# Range of validity of a one-sided hopping barrier

A lattice simulation of diffusion is simplest when each barrier depends only on the neighbours of the site being left, $B=s_0-(1-\lambda)u_a$. Here $s_0$ is the bare saddle energy, $u_a$ the repulsion felt at the initial site, and $\lambda$ the fraction of it that persists at the saddle. For the hop in Fig. 1a, the forward and reverse saddles then differ by $\lambda V$, where $V$ is the repulsion per neighbour. The simulation consequently equilibrates as if the repulsion were $(1-\lambda)V$, and too many atoms sit side by side.

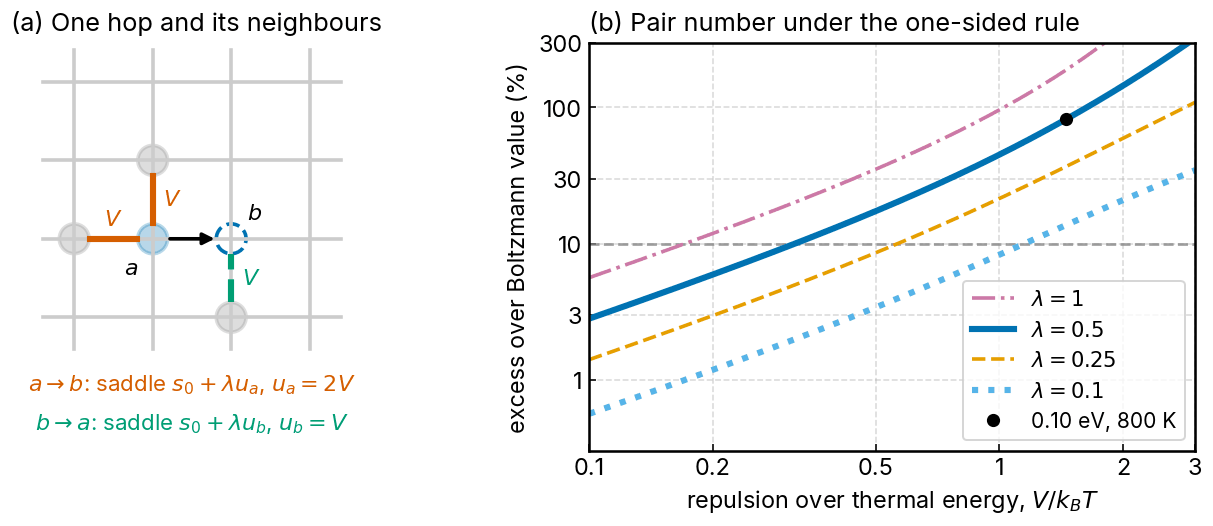

**Figure 1. Error of the one-sided barrier rule.** (a) An atom hops from $a$ to $b$; coloured bonds mark the repulsions counted in each direction. (b) Excess in the equilibrium number of neighbouring pairs, from exact sums over all configurations of four atoms on a periodic 4 × 4 lattice of equivalent sites. The horizontal dashed line marks 10%; the black point is a model case, not a specific material.

If a 10% error in the pair number is acceptable, the usable range of each curve in Fig. 1b ends at the horizontal dashed line. The crossing moves from $V/k_BT\approx0.17$ for $\lambda=1$ to about 1.15 for $\lambda=0.1$. Multiplied by $\lambda$, these limits become 0.17 and 0.12: a nearly sevenfold spread shrinks to a factor of about 1.5, because the error is governed mainly by the missing repulsion $\lambda V$. The remaining spread arises because the pair number responds more strongly, in relative terms, when the repulsion is already large. For the four curves, a safe common criterion is therefore

$$\lambda V\lesssim0.1\,k_BT.$$

The black point lies well outside this range. Following its curve down to the 10% line at a fixed 800 K reduces the permissible repulsion from 0.10 eV to about 0.02 eV. These limits apply to the pair number at quarter filling on this small lattice; other observables may tolerate more or less.